# Weyl ordering, the midpoint rule and general α-ordering

**Conventions.** The coordinate $x$ runs over the whole real line, $[\hat x,\hat p]=i\hbar$, and $\hat p=-i\hbar\partial_x$ on wave functions. In a kernel $\langle x'|\hat H|x\rangle$ the primed point is the later point of a time step. The ordering parameter α is a real number, written $a$, and

$$s=a-\tfrac12,\qquad y=x'-x,\qquad \bar x=\tfrac12(x'+x),\qquad \xi=ax'+(1-a)x=\bar x+sy .$$

Kernels are distributions, tempered in $y$ at fixed $\xi$, and Fourier integrals are read in that sense. Oscillating Gaussian integrals are defined with a factor $e^{-\delta z^2}$ and $\delta\to0^+$. For real $\beta$ and real $\kappa\neq0$ this gives, with the principal square root,

$$\int dz\,e^{i(\kappa z^2/2-\beta z)}=\sqrt{\frac{2\pi i}{\kappa}}\;e^{-i\beta^2/(2\kappa)} .\tag{1}$$

### 1. Beside "replace the operator by a function"

**Problem.** For a given operator $\hat H$, find the function $H_a$, called its $a$-symbol, for which

$$\langle x'|\hat H|x\rangle=\int\frac{dp}{2\pi\hbar}\,e^{ip(x'-x)/\hbar}\,H_a\big(ax'+(1-a)x,\;p\big).\tag{2}$$

Show that it is unique, and identify the orderings that belong to $a=1$ and $a=0$.

**Solution.** The change of variables from $(x',x)$ to $(\xi,y)$ is invertible for every $a$, with $x'=\xi+(1-a)y$ and $x=\xi-ay$. At fixed $\xi$, equation (2) is a Fourier transform from $p$ to $y$. Its inverse is

$$H_a(\xi,p)=\int dy\,e^{-ipy/\hbar}\,\langle \xi+(1-a)y|\hat H|\xi-ay\rangle .\tag{3}$$

Since the Fourier transform is one-to-one, each operator has one $a$-symbol and each symbol defines one operator.

A function of $\hat x$ that stands on the left acts on the bra, so

$$\langle x'|f(\hat x)g(\hat p)|x\rangle=\int\frac{dp}{2\pi\hbar}\,e^{ipy/\hbar}f(x')\,g(p).$$

This is (2) with $a=1$. The $1$-symbol is therefore found by commuting every $\hat x$ to the left and then removing the hats: **x-left order**. In $g(\hat p)f(\hat x)$ the function $f$ acts on the ket and gives $f(x)$, which is (2) with $a=0$: **p-left order**.

### 2. Beside "the midpoint means Weyl ordering"

**Problem.** Find the operator whose $a$-symbol is $x^lp^n$. Show that for $a=\tfrac12$ it is the average of all orderings of $l$ factors $\hat x$ and $n$ factors $\hat p$, which is the definition of Weyl order.

**Solution.** Insert $\xi^lp^n$ in (2) and expand $\xi^l=[ax'+(1-a)x]^l$ by the binomial theorem. As in Problem 1, each power of $x'$ becomes a power of $\hat x$ on the left, and each power of $x$ becomes one on the right:

$$x^lp^n\;\longleftrightarrow\;\sum_{k=0}^{l}\binom lk a^k(1-a)^{l-k}\,\hat x^{k}\,\hat p^{\,n}\,\hat x^{l-k}.\tag{4}$$

In particular, $xp$ corresponds to $a\hat x\hat p+(1-a)\hat p\hat x$.

The sum (4) keeps the factors $\hat p$ together, whereas the Weyl average also contains products such as $\hat x\hat p\hat x\hat p$. To compare the two, take the generating function $e^{i(ux+vp)}$ with real $u$ and $v$. By the same rule it is the $a$-symbol of

$$\hat E_a=e^{iau\hat x}\,e^{iv\hat p}\,e^{i(1-a)u\hat x}.$$

The middle factor shifts the argument of a wave function by $\hbar v$, so

$$(\hat E_a\psi)(x)=e^{iux+i(1-a)\hbar uv}\,\psi(x+\hbar v).$$

On the other side, $\psi_\lambda=e^{i\lambda(u\hat x+v\hat p)}\psi$ obeys $\partial_\lambda\psi_\lambda=(iux+\hbar v\,\partial_x)\psi_\lambda$ with $\psi_0=\psi$. Substitution shows that the solution is

$$\psi_\lambda(x)=e^{i\lambda ux+i\lambda^2\hbar uv/2}\,\psi(x+\lambda\hbar v).$$

Setting $\lambda=1$ gives $\hat E_{1/2}=e^{i(u\hat x+v\hat p)}$. Now compare the coefficients of $u^lv^n$. In $(u\hat x+v\hat p)^{l+n}$ the coefficient is the sum of all $\binom{l+n}{l}$ orderings, and in $(ux+vp)^{l+n}$ it is $\binom{l+n}{l}x^lp^n$. The midpoint symbol $x^lp^n$ thus belongs to the average of all orderings. We write $H_W=H_{1/2}$ and call it the **Weyl symbol**. For example, the average of the six orderings of $\hat x,\hat x,\hat p,\hat p$ equals $\tfrac14(\hat x^2\hat p^2+2\hat x\hat p^2\hat x+\hat p^2\hat x^2)$.

### 3. Beside "the symbols differ by terms in ħ"

**Problem.** Express $H_a$ through $H_W$. Find the value of $a$ for which every Hermitian operator has a real symbol. Decide whether Hermiticity fixes the operator that corresponds to the classical function $x^2p^2$.

**Solution.** Both arguments of the kernel in (3) have the derivative $-y$ with respect to $a$, and the derivative $1$ with respect to $\xi$. On the kernel, therefore, $\partial_a=-y\,\partial_\xi$. The factor $y$ is produced by $i\hbar\partial_p$ acting on $e^{-ipy/\hbar}$. Calling the first argument of the symbol $x$ again, we obtain

$$\partial_aH_a=-i\hbar\,\partial_x\partial_pH_a .$$

Integration from $a=\tfrac12$ gives

$$\boxed{H_a=\exp\!\big[-i\hbar\,(a-\tfrac12)\,\partial_x\partial_p\big]\,H_W}\tag{5}$$

For a polynomial the series ends after finitely many terms. For a general symbol, (5) means that the Fourier component $e^{i(ux+vp)}$ is multiplied by $e^{i\hbar suv}$. Problem 2 confirms the sign, because its formula for $\hat E_a\psi$ gives $\hat E_{1/2}=e^{i\hbar suv}\hat E_a$. Two cases of (5) are

$$H_W=xp\;\Rightarrow\;H_a=xp-i\hbar s,$$

$$H_W=x^2p^2\;\Rightarrow\;H_a=x^2p^2-4i\hbar s\,xp-2\hbar^2s^2 .$$

Next apply (3) to $\hat H^\dagger$ and replace $y$ by $-y$. The result is

$$(H^\dagger)_a=(H_{1-a})^* .$$

At $a=\tfrac12$ a Hermitian operator thus has a real symbol. At any other $a$ the Hermitian operator $\tfrac12(\hat x\hat p+\hat p\hat x)$ has the complex symbol $xp-i\hbar s$. The required value is $a=\tfrac12$.

For the last question, invert (5) at $a=1$. The Weyl symbols of $\hat x\hat p$ and $\hat x^2\hat p^2$ are $xp+i\hbar/2$ and $x^2p^2+2i\hbar xp-\hbar^2/2$. The adjoint rule and the identity $\hat p\hat x^2\hat p=\hat x^2\hat p^2-2i\hbar\hat x\hat p$ then give

$$\big[\tfrac12(\hat x^2\hat p^2+\hat p^2\hat x^2)\big]_W=x^2p^2-\tfrac12\hbar^2,\qquad \big[\hat p\hat x^2\hat p\big]_W=x^2p^2+\tfrac12\hbar^2 .$$

These two Hermitian operators have the same classical limit and differ by $\hbar^2$. Hermiticity does not fix the operator. The choice of the operator is a premise of the model, while the choice of $a$ is a choice of how to represent it.

### 4. Beside "insert complete sets of states"

**Problem.** Let $\hat H$ be self-adjoint and independent of time. Build the sliced path integral for $\hat U(t)=e^{-i\hat Ht/\hbar}$ with general $a$, and give conditions under which it converges. Which operator results if a function $h(x,p)$ is inserted without regard to $a$?

**Solution.** Divide $t>0$ into $N$ steps of length $\epsilon=t/N$. Define the slice operator $\hat T$ as the operator whose $a$-symbol is $e^{-i\epsilon H_a/\hbar}$. The map from symbols to operators is linear, and the symbol $1$ belongs to the identity. Expansion in $\epsilon$ therefore gives $\hat T=1-i\epsilon\hat H/\hbar+\dots$, which agrees with $\hat U(\epsilon)$ through first order for every $a$.

Insert $N-1$ complete sets of position states in $\hat T^N$ and use (2) for each factor. With $x_0=x$, $x_N=x'$ and $\xi_j=ax_j+(1-a)x_{j-1}$, the kernel of $\hat T^N$ is

$$G_N=\int\prod_{j=1}^{N-1}dx_j\prod_{j=1}^{N}\frac{dp_j}{2\pi\hbar}\,\exp\Big\{\frac i\hbar\sum_{j=1}^N\big[p_j(x_j-x_{j-1})-\epsilon H_a(\xi_j,p_j)\big]\Big\}.\tag{6}$$

For $a=\tfrac12$ this is the **midpoint rule**: the Weyl symbol is evaluated at $(x_j+x_{j-1})/2$.

For convergence, write $\hat U=\hat U(\epsilon)$ and use the telescoping sum

$$\hat T^N-\hat U^N=\sum_{k=0}^{N-1}\hat T^{N-1-k}(\hat T-\hat U)\,\hat U^k .$$

Suppose that $\|(\hat T-\hat U)\psi(\tau)\|\le c\,\epsilon^2$ along the evolving state for $0\le\tau\le t$, and that $\|\hat T^k\|\le\Lambda$ for $k\le N$, with $c$ and $\Lambda$ independent of $N$. Each of the $N$ terms then contributes at most $\Lambda c\,\epsilon^2$. The error of the state is at most $\Lambda ct^2/N$, and the limit is the same for every $a$ that meets these premises.

If a function $h$ takes the place of $H_a$ in (6), the generator is the operator whose $a$-symbol is $h$. By (5) its Weyl symbol is $e^{+i\hbar s\partial_x\partial_p}h$. Moving the evaluation point while keeping the function fixed thus changes the operator, unless the mixed derivative drops out, as it does for $h=p^2/2m+V(x)$.

### 5. Beside "the two ends of a slice merge"

**Problem.** Take a constant $m>0$, real polynomials $f$ and $V$, and

$$\hat H=\frac{\hat p^2}{2m}+\frac12\big[f(\hat x)\hat p+\hat pf(\hat x)\big]+V(\hat x).$$

Integrate out the momentum of one slice. Show how the dependence on $a$ cancels, and why the evaluation point still matters as $\epsilon\to0$.

**Solution.** The operators $f\hat p$ and $\hat pf$ have the symbol $fp$ at $a=1$ and $a=0$ respectively. By (5) their Weyl symbols are $fp\pm i\hbar f'/2$, whose mean is $fp$. Hence

$$H_a=\frac{p^2}{2m}+fp+V-i\hbar sf' .$$

We call the last term the ordering term. The momentum integral follows from (1):

$$\langle x'|\hat T|x\rangle=\sqrt{\frac{m}{2\pi i\hbar\epsilon}}\,\exp\Big\{\frac i\hbar\Big[\frac{m}{2\epsilon}\big(y-\epsilon f(\xi)\big)^2-\epsilon V(\xi)\Big]-s\epsilon f'(\xi)\Big\}.\tag{7}$$

Apply this kernel, at fixed $x'$, to a smooth $\psi(x)=\psi(x'-y)$ of compact support. The free factor $\sqrt{m/(2\pi i\hbar\epsilon)}\,e^{imy^2/(2\hbar\epsilon)}$ has integral $1$, vanishing odd moments and the second moment

$$\langle y^2\rangle=\frac{i\hbar\epsilon}{m},$$

as differentiation of (1) with respect to $\beta$ shows. In the expansion $y$ therefore counts as $\epsilon^{1/2}$. The action contains the cross term $-mf(\xi)y$, in which a shift of $\xi$ by $sy$ produces $-msf'y^2$. This is of order $\epsilon$, the order that determines the generator. The same shift in $\epsilon V$ is of order $\epsilon^{3/2}$.

To collect all terms of order $\epsilon$, put $\xi=x'-(1-a)y$ and expand about $x'$:

$$\hat T\psi=\psi+\langle y^2\rangle\Big[\frac{\psi''}{2}+\frac{imf}{\hbar}\psi'+\frac{im}{\hbar}(1-a)f'\psi-\frac{m^2f^2}{2\hbar^2}\psi\Big]+\frac{i\epsilon}{\hbar}\Big(\frac{mf^2}{2}-V\Big)\psi-s\epsilon f'\psi+O(\epsilon^2).$$

The terms in $f^2$ cancel. The terms in $f'$ add up to $-\epsilon(1-a+s)f'\psi=-\tfrac12\epsilon f'\psi$, from which $a$ has disappeared. What remains is

$$\hat T\psi=\psi+\epsilon\Big[\frac{i\hbar}{2m}\psi''-f\psi'-\frac12f'\psi-\frac i\hbar V\psi\Big]+O(\epsilon^2)=\Big(1-\frac{i\epsilon}{\hbar}\hat H\Big)\psi+O(\epsilon^2).$$

If the ordering term is left out, $\partial_t\psi$ gains the extra term $sf'\psi$. The total probability then changes at the rate

$$\frac{d}{dt}\int|\psi|^2dx=2s\int f'\,|\psi|^2dx .\tag{8}$$

### 6. Beside "a canonical transformation removes the time dependence"

**Problem.** A series circuit has constant inductance $L$, capacitance $C$ and resistance $R$. Put $\gamma=R/L$ and $\omega_0^2=1/(LC)$, and assume weak damping, $\Omega^2=\omega_0^2-\gamma^2/4>0$, with $\Omega>0$. The Caldirola–Kanai model takes as its premise the Schrödinger equation with

$$\hat H(t)=e^{-\gamma t}\frac{\hat\Pi^2}{2L}+e^{\gamma t}\frac{\hat Q^2}{2C},\qquad[\hat Q,\hat\Pi]=i\hbar,$$

where $Q$ is the capacitor charge and $\Pi$ its canonical momentum. Check the classical equation of motion, transform to a Hamiltonian that is independent of time, and find its $a$-symbol.

**Solution.** Hamilton's equations are $\dot Q=e^{-\gamma t}\Pi/L$ and $\dot\Pi=-e^{\gamma t}Q/C$. Eliminating $\Pi$ gives Kirchhoff's voltage law, $L\ddot Q+R\dot Q+Q/C=0$.

The variables $x=e^{\gamma t/2}Q$ and $p=e^{-\gamma t/2}\Pi$ have the same commutator as $Q$ and $\Pi$. The transformation of the wave function that preserves the norm is

$$\psi(Q,t)=e^{\gamma t/4}\,\phi(e^{\gamma t/2}Q,\,t),\tag{9}$$

since then $|\psi|^2dQ=|\phi|^2dx$. The time derivative at fixed $Q$ is

$$\partial_t\psi=e^{\gamma t/4}\Big[\partial_t\phi+\frac\gamma2x\,\partial_x\phi+\frac\gamma4\phi\Big].$$

The exponentials in $\hat H(t)$ cancel against those of the new variables. With $-i\hbar(x\partial_x+\tfrac12)=\tfrac12(\hat x\hat p+\hat p\hat x)$, the Schrödinger equation becomes $i\hbar\partial_t\phi=\hat K\phi$, where

$$\hat K=\frac{\hat p^2}{2L}+\frac{L\omega_0^2}{2}\hat x^2+\frac\gamma4(\hat x\hat p+\hat p\hat x).\tag{10}$$

The original Hamiltonian contains no product of coordinate and momentum. The transformation creates one, and the factor $e^{\gamma t/4}$ in (9) fixes its ordering. Equation (10) is the case $m=L$, $f=\gamma x/2$, $V=L\omega_0^2x^2/2$ of Problem 5, so

$$K_a=\frac{p^2}{2L}+\frac{L\omega_0^2}{2}x^2+\frac\gamma2xp-\frac{i\hbar\gamma}{2}\Big(a-\frac12\Big).\tag{11}$$

The ordering term is the constant $-i\hbar\gamma/4$ in x-left order, $+i\hbar\gamma/4$ in p-left order and zero at the midpoint.

### 7. Beside "do the Gaussian integrals"

**Problem.** Evaluate (6) for the circuit at finite $N$ and general $a$. Find the factor $P_N$ by which $N$ slices multiply the total probability.

**Solution.** For the circuit, the square bracket in (7) is

$$S=\frac{Ly^2}{2\epsilon}-\frac{L\gamma}{2}\,\xi y-\frac{\epsilon L\Omega^2}{2}\,\xi^2 ,$$

and the ordering term supplies the factor $e^{-s\gamma\epsilon/2}$. Insert $\xi=\bar x+sy$ and use $\bar xy=(x'^2-x^2)/2$:

$$S=\frac{L}{2\epsilon}\big[\mu y^2-\epsilon^2\Omega^2\bar x^2\big]-\frac{L\gamma_\epsilon}{4}(x'^2-x^2),$$

$$\mu=1-s\gamma\epsilon-s^2\Omega^2\epsilon^2,\qquad\gamma_\epsilon=\gamma+2s\epsilon\Omega^2 .$$

Take $\epsilon$ small enough that $\mu>0$, and define $D$, $B$ and an angle $0<\theta<\pi$ by

$$D=\mu+\tfrac14\Omega^2\epsilon^2=1-s\gamma\epsilon+a(1-a)\Omega^2\epsilon^2,\qquad B=L\Omega\sqrt\mu,\qquad\tan\frac\theta2=\frac{\Omega\epsilon}{2\sqrt\mu}.$$

Then $D\cos\theta=\mu-\Omega^2\epsilon^2/4$ and $B/\sin\theta=LD/\epsilon$. The first part of $S$ therefore matches the exponent of

$$M(x',x;B,\theta)=\sqrt{\frac{B}{2\pi i\hbar\sin\theta}}\,\exp\Big\{\frac{iB\,[(x'^2+x^2)\cos\theta-2xx']}{2\hbar\sin\theta}\Big\}.$$

The prefactor of $M$ is $D^{1/2}$ times that of (7), so one slice is

$$\langle x'|\hat T|x\rangle=D^{-1/2}\,e^{-s\gamma\epsilon/2}\,e^{-iL\gamma_\epsilon(x'^2-x^2)/(4\hbar)}\,M(x',x;B,\theta).\tag{12}$$

In a product of slices the phases containing $\gamma_\epsilon$ cancel at every interior point. Two kernels $M$ with the same $B$ and with angles $\theta_1$ and $\theta_2$ are joined by (1), with

$$\kappa=\frac{B\sin(\theta_1+\theta_2)}{\hbar\sin\theta_1\sin\theta_2},\qquad\beta=\frac B\hbar\Big(\frac{x'}{\sin\theta_1}+\frac{x}{\sin\theta_2}\Big).$$

For $\theta_1+\theta_2<\pi$ we have $\kappa>0$, and the three square roots combine into the prefactor of $M$ at the angle $\theta_1+\theta_2$. The exponent takes the same form through the identity

$$\cot\theta_1-\frac{\sin\theta_2}{\sin\theta_1\sin(\theta_1+\theta_2)}=\cot(\theta_1+\theta_2)$$

and its partner with the indices exchanged. The angles add, and for $N\theta<\pi$ induction gives

$$G_N=D^{-N/2}\,e^{-s\gamma t/2}\,e^{-iL\gamma_\epsilon(x'^2-x^2)/(4\hbar)}\,M(x',x;B,N\theta).\tag{13}$$

The kernel $M$ is a normalised Fourier transform between two multiplications by phase factors, so it is unitary. By (12), each slice is a unitary operator times the number $D^{-1/2}e^{-s\gamma\epsilon/2}$. For every initial state, therefore,

$$P_N=D^{-N}e^{-s\gamma t}.\tag{14}$$

### 8. Beside "take the continuum limit"

**Problem.** Find the propagator of the circuit for $0<\Omega t<\pi$ and check it by an operator argument. What is obtained if the ordering term in (11) is dropped?

**Solution.** As $N\to\infty$ at fixed $t$, we have $\mu\to1$, $B\to L\Omega$, $N\theta\to\Omega t$ and $\gamma_\epsilon\to\gamma$. Although $D$ tends to $1$, its $N$th power keeps a finite contribution:

$$-N\ln D=s\gamma t+\frac{t^2}{N}\Big[\frac{s^2\gamma^2}{2}-a(1-a)\Omega^2\Big]+O(N^{-2}).\tag{15}$$

Thus $D^{-N/2}\to e^{s\gamma t/2}$, which cancels the factor $e^{-s\gamma t/2}$ from the ordering term. For every $a$ the limit of (13) is

$$G(x',x;t)=e^{-iL\gamma(x'^2-x^2)/(4\hbar)}\,M(x',x;L\Omega,\Omega t).\tag{16}$$

For the check, complete the square in (10):

$$\hat K=\frac{(\hat p+L\gamma\hat x/2)^2}{2L}+\frac{L\Omega^2}{2}\hat x^2=e^{-iL\gamma\hat x^2/(4\hbar)}\Big[\frac{\hat p^2}{2L}+\frac{L\Omega^2}{2}\hat x^2\Big]e^{iL\gamma\hat x^2/(4\hbar)}.$$

The bracket is a harmonic oscillator of mass $L$ and frequency $\Omega$. By Mehler's formula its propagator for $0<\Omega t<\pi$ is $M(x',x;L\Omega,\Omega t)$, and the two outer factors supply the phase in (16). Undoing the transformation (9) gives the propagator for the charge,

$$G_Q(Q',t;Q,0)=e^{\gamma t/4}\,G(e^{\gamma t/2}Q',Q;t).$$

Without the ordering term nothing cancels $D^{-N/2}$, and the limit is $e^{s\gamma t/2}G$. By (4), this is the propagator of the operator whose mixed term is $\tfrac\gamma2[a\hat x\hat p+(1-a)\hat p\hat x]$, namely $\hat K+i\hbar s\gamma/2$. The total probability is multiplied by $e^{s\gamma t}$, in agreement with (8) for $f'=\gamma/2$.

At $a=1$ the surplus factor in the amplitude is $e^{\gamma t/4}$. The classical function sliced in x-left order thus propagates $e^{\gamma t/4}\phi(x,t)=\psi(e^{-\gamma t/2}x,t)$, which is the rescaled wave function with the normalising factor of (9) left out.

### 9. Beside "the circuit is damped"

**Problem.** Model an on-chip resonator by the assumed values $L$ = 1 nH, $C$ = 1 pF and $R$ = 10 Ω, and take $t$ = 80 ps. Tabulate the total probability for $a=0,\tfrac12,1$, with and without the ordering term. Then find the mean charge for an initial state with $\langle Q\rangle=Q_0$ and $\langle\Pi\rangle=0$, and decide whether a loss of probability measures the damping.

**Solution.** The model has $\gamma$ = 10 ns⁻¹ and $\Omega$ = 31.2 ns⁻¹, so $\gamma t$ = 0.800 and $\Omega t$ = 2.50, which is below $\pi$. The smallest $\mu$ in the table occurs at $a=1$ and $N$ = 10. It is 0.944, so the premise $\mu>0$ holds for all entries. With the ordering term the probability is (14), and without it the probability is $D^{-N}$.

| Slicing | Ordering term | $N$ = 10 | $N$ = 50 | $N$ = 250 | $N\to\infty$ |
|---|---|---|---|---|---|
| $a=\tfrac12$, midpoint | zero | 0.8566 | 0.9693 | 0.9938 | 1 |
| $a=1$, x-left | kept | 1.0083 | 1.0016 | 1.0003 | 1 |
| $a=0$, p-left | kept | 1.0078 | 1.0016 | 1.0003 | 1 |
| $a=1$, x-left | dropped | 1.5041 | 1.4942 | 1.4923 | 1.4918 |
| $a=0$, p-left | dropped | 0.6756 | 0.6714 | 0.6705 | 0.6703 |

By (14) and (15), $N\ln P_N$ tends to $-\Omega^2t^2/4$ = −1.56 at the midpoint and to $\gamma^2t^2/8$ = 0.0800 at either end point. With these parameters the midpoint rule, which needs no ordering term, has the larger probability defect at large finite $N$. The defects in the first three rows vanish as $1/N$. Those in the last two rows survive the limit, where the probability is $e^{\pm\gamma t/2}$.

The five slicings are compared in the figure by their probability defect $|P_N-1|$ as a function of $N$, at fixed $\gamma t$ = 0.800 and $\Omega t$ = 2.50. The two end-point rules with the ordering term nearly coincide and fall as $1/N$, as does the midpoint rule, whose defect is about 20 times larger at large $N$. Without the ordering term the defect levels off, at 0.492 for $a=1$ and at 0.330 for $a=0$.

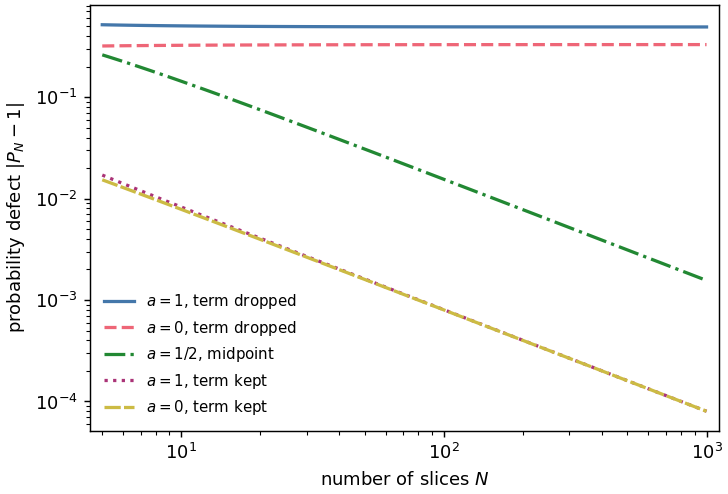

For the mean charge, the Heisenberg equations of (10) are

$$\frac{d\hat x}{dt}=\frac{\hat p}{L}+\frac\gamma2\hat x,\qquad\frac{d\hat p}{dt}=-L\omega_0^2\hat x-\frac\gamma2\hat p .$$

They combine to $d^2\langle x\rangle/dt^2=-\Omega^2\langle x\rangle$. At $t=0$ the old and new variables coincide, so $\langle x\rangle$ starts at $Q_0$ with slope $\gamma Q_0/2$. Multiplying the solution by $e^{-\gamma t/2}$ gives

$$\langle Q\rangle=Q_0\,e^{-\gamma t/2}\Big(\cos\Omega t+\frac{\gamma}{2\Omega}\sin\Omega t\Big),$$

which solves Kirchhoff's equation and equals −0.472 $Q_0$ at the chosen time.

Dropping the ordering term multiplies the limiting wave function by a number, so the mean charge, once divided by the total probability, is the same for all five rows as $N\to\infty$. The loss of probability in the last row therefore does not measure the damping: the same decay of the charge accompanies a gain of probability in the row above it. With the symbol (11) evaluated at its own point $ax'+(1-a)x$, every $a$ gives the one unitary propagator (16), and the charge oscillation decays with the envelope $e^{-\gamma t/2}$.